# Tilted-field coincidence in a GaN channel with finite thickness

In a tilted magnetic field, spin levels belonging to Landau levels $r$ apart coincide when the Zeeman energy equals $r$ Landau spacings. The familiar angle formula treats the channel as a sheet of zero thickness. This tutorial drops that assumption and derives the first correction for an AlGaN/GaN channel.

## The ideal angle

Let $B$ be the total field and $\theta$ its angle from the channel normal. The components are $B_\perp=B\cos\theta$ and $B_\parallel=B\sin\theta$. The electron charge is $-e$, $m$ is the effective mass and $m_0$ the free-electron mass. The $g$ factor is isotropic, spin-orbit coupling is left out, and the levels are those of single electrons.

If the orbital motion responds to $B_\perp$ alone, the Landau spacing is $\hbar\omega_\perp$ with $\omega_\perp=eB_\perp/m$. The spin splitting is $|g|\mu_B B$ with $\mu_B=e\hbar/(2m_0)$. Coincidence requires

$$|g|\mu_B B=r\,\frac{\hbar eB\cos\theta_0}{m}
\quad\Rightarrow\quad
\cos\theta_0=\frac{|g|\,m}{2r\,m_0}.$$

The field cancels, so the ideal angle does not depend on $B$. The zero-thickness assumption enters on the right of the first equation, through the Landau spacing.

## What the in-plane field does

Put $z$ along the normal and $B_\parallel$ along $x$. The vector potential $\mathbf A=(0,\;B_\perp x-B_\parallel z,\;0)$ gives both field components. Let $V(z)$ be the confining potential, taken as independent of $B$, and let the mass be isotropic.

Define $\tilde z=z-\langle z\rangle$, where the average is over the lowest subband at $B_\parallel=0$, and

$$\pi_y=p_y+eB_\perp x-eB_\parallel\langle z\rangle .$$

The constant in $\pi_y$ merely shifts the origin of $x$. The orbital Hamiltonian becomes

$$H=\frac{p_x^2+\pi_y^2}{2m}+\frac{p_z^2}{2m}+V(z)
-\frac{eB_\parallel}{m}\,\tilde z\,\pi_y+\frac{e^2B_\parallel^2}{2m}\,\tilde z^2 .$$

To second order in $B_\parallel$, the last term shifts all Landau levels of the lowest subband equally. It leaves their spacing unchanged.

The term with $\tilde z\,\pi_y$ mixes subbands. In Landau ladder operators,

$$\pi_y=\sqrt{\frac{m\hbar\omega_\perp}{2}}\,(a+a^\dagger).$$

Write $E_{n0}$ for the energy of subband $n$ above the lowest one, and $z_{n0}$ for the matrix element of $\tilde z$. Since $z_{00}=0$, intermediate states lie in higher subbands. For $\hbar\omega_\perp<E_{10}$, second-order perturbation theory gives Landau level $N$ the shift

$$\Delta E_N=-\frac{e^2B_\parallel^2\hbar\omega_\perp}{2m}
\sum_{n\ge1}|z_{n0}|^2\left[\frac{N+1}{E_{n0}+\hbar\omega_\perp}
+\frac{N}{E_{n0}-\hbar\omega_\perp}\right].$$

Subtracting the shifts of neighbouring levels gives a new spacing $\hbar\omega_\perp(1-\delta)$, with

$$\delta=\frac{e^2B_\parallel^2}{m}\sum_{n\ge1}
\frac{|z_{n0}|^2E_{n0}}{E_{n0}^2-(\hbar\omega_\perp)^2}.$$

The correction $\delta$ is positive and independent of $N$. The levels remain equally spaced at this order, but they move closer together.

For $\hbar\omega_\perp\ll E_{10}$, the leading term is

$$\delta=\frac{e^2B_\parallel^2}{m}\sum_{n\ge1}\frac{|z_{n0}|^2}{E_{n0}} .$$

## The sum for a triangular well

Model the channel by $V=eF_zz$ for $z>0$, with an impenetrable barrier at $z=0$. The lowest subband energy is

$$E_0=a_1\left(\frac{\hbar^2e^2F_z^2}{2m}\right)^{1/3},\qquad \mathrm{Ai}(-a_1)=0,$$

where $a_1$ = 2.338 is the smallest positive solution.

The sum follows without calculating any matrix element. Change the electric field from $F_z$ to $F_z+f$. The perturbation is $efz$, and its second-order energy must equal the quadratic term in the expansion of $E_0(F_z+f)$:

$$-e^2f^2\sum_{n\ge1}\frac{|z_{n0}|^2}{E_{n0}}
=\frac{f^2}{2}\frac{d^2E_0}{dF_z^2}
=-\frac{f^2}{9}\frac{E_0}{F_z^2}.$$

The last step uses $E_0\propto F_z^{2/3}$. Therefore

$$\delta=\frac{E_0}{9m}\left(\frac{B_\parallel}{F_z}\right)^2 .$$

## The corrected angle

Coincidence now requires $|g|\mu_BB=r\hbar\omega_\perp(1-\delta)$, or $\cos\theta\,(1-\delta)=\cos\theta_0$. To first order in the correction,

$$\boxed{\cos\theta=\cos\theta_0\left[1+\frac{E_0B^2}{9mF_z^2}\sin^2\theta_0\right]}$$

With $\delta$ evaluated at $\theta_0$, the angle changes by

$$\Delta\theta=-\delta\cot\theta_0 .$$

The coincidence moves towards the normal because a larger $B_\perp$ is needed to restore the Landau spacing. Unlike the ideal angle, the corrected angle depends on $B$.

## Size in the AlGaN/GaN channel

Take $|g|$ = 2, the coincidence $r$ = 2, and an assumed mass ratio $m/m_0$ = 0.2. The ideal formula gives $\cos\theta_0$ = 0.100 and $\theta_0$ = 84.26°. At a total field of 15 T, the perpendicular component is 1.50 T.

The electric field follows from the sheet density $n_s$. Let the channel normal lie along the $c$ axis, let all electrons occupy the lowest subband, let the GaN contain no fixed space charge, and let the field vanish deep in the GaN. Gauss's law then gives a field at depth $z$ proportional to the electron charge lying deeper than $z$. Averaging this field over the electron density gives

$$F_z=\frac{en_s}{2\varepsilon_r\varepsilon_0}.$$

The factor $1/2$ arises because, for two electrons drawn from the same distribution, either is equally likely to be the deeper one. The triangular well uses this average as its uniform field. For GaN, $\varepsilon_r$ = 10.4 parallel to $c$ (compiled value at 300 K, Ioffe Institute); the model uses this value at its operating temperature.

The table gives the results for three sheet densities at the same total field.

| $n_s$ (cm$^{-2}$) | $F_z$ (V/m) | $E_{10}$ (meV) | $\delta$ (%) | $\Delta\theta$ (degrees) |
|---|---|---|---|---|
| 10¹² | 8.70 × 10⁶ | 42.6 | 1.64 | −0.0942 |
| 3 × 10¹² | 2.61 × 10⁷ | 88.6 | 0.378 | −0.0218 |
| 10¹³ | 8.70 × 10⁷ | 198 | 0.0760 | −0.00437 |

In all three cases the zero-field Fermi energy, $\pi\hbar^2n_s/m$ measured from the subband bottom, lies below $E_{10}$. This agrees with the assumed occupation of one subband.

At fixed mass and total field, $E_0\propto n_s^{2/3}$ and $F_z\propto n_s$, so $\delta\propto n_s^{-4/3}$. A denser channel is more tightly confined and has a smaller correction.

The ideal coincidence angle $\theta_0$ is compared here with the corrected angle $\theta_0+\Delta\theta$ for the three sheet densities of the table, as a function of the total field. The parameters $|g|$ = 2, $r$ = 2, $m/m_0$ = 0.2 and $\varepsilon_r$ = 10.4 are held fixed. The ideal angle is the same at every field, whereas the corrected angle falls ever more steeply as the field rises, most of all in the channel with the lowest density.

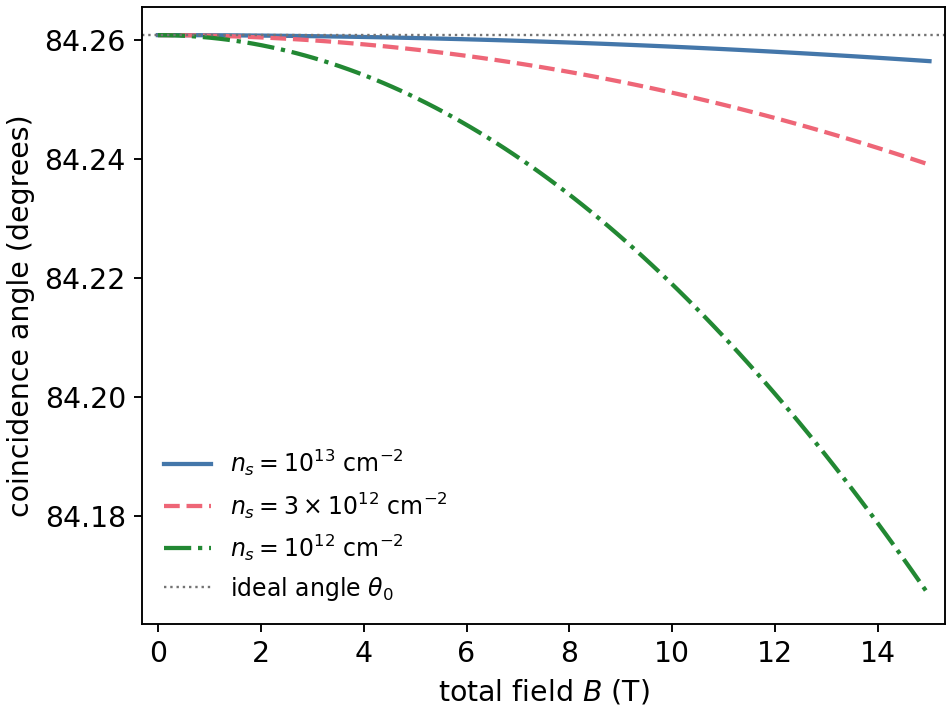

Two checks apply to the lowest density, where the correction is largest:

- **Dropping $\hbar\omega_\perp$ from the denominators.** This changes $\delta$ by a fraction of at most $(\hbar\omega_\perp)^2/[E_{10}^2-(\hbar\omega_\perp)^2]$, which is 4.16 × 10⁻⁴.
- **Stopping at second order in $B_\parallel$.** Numerical diagonalisation of the orbital Hamiltonian at $\theta_0$ reduces the spacing between the two lowest Landau levels by 1.55 %. The formula gives 1.64 %.

## Consequence for data analysis

Suppose the measured angle is inserted into the ideal formula. The product inferred from it is

$$\left(\frac{|g|m}{m_0}\right)_{\text{inferred}}=2r\cos\theta
=\frac{|g|m}{m_0}(1+\delta)$$

to first order. With $|g|$ held fixed, the lowest-density model channel would appear to have a mass ratio of 0.2033 instead of 0.2. The finite thickness of the channel would have been mistaken for a heavier electron.

To remove this bias to first order within the model when $|g|$ is known, calculate $\delta$ from $n_s$, the total field, the measured angle and the inferred mass, then multiply the inferred product by $1-\delta$.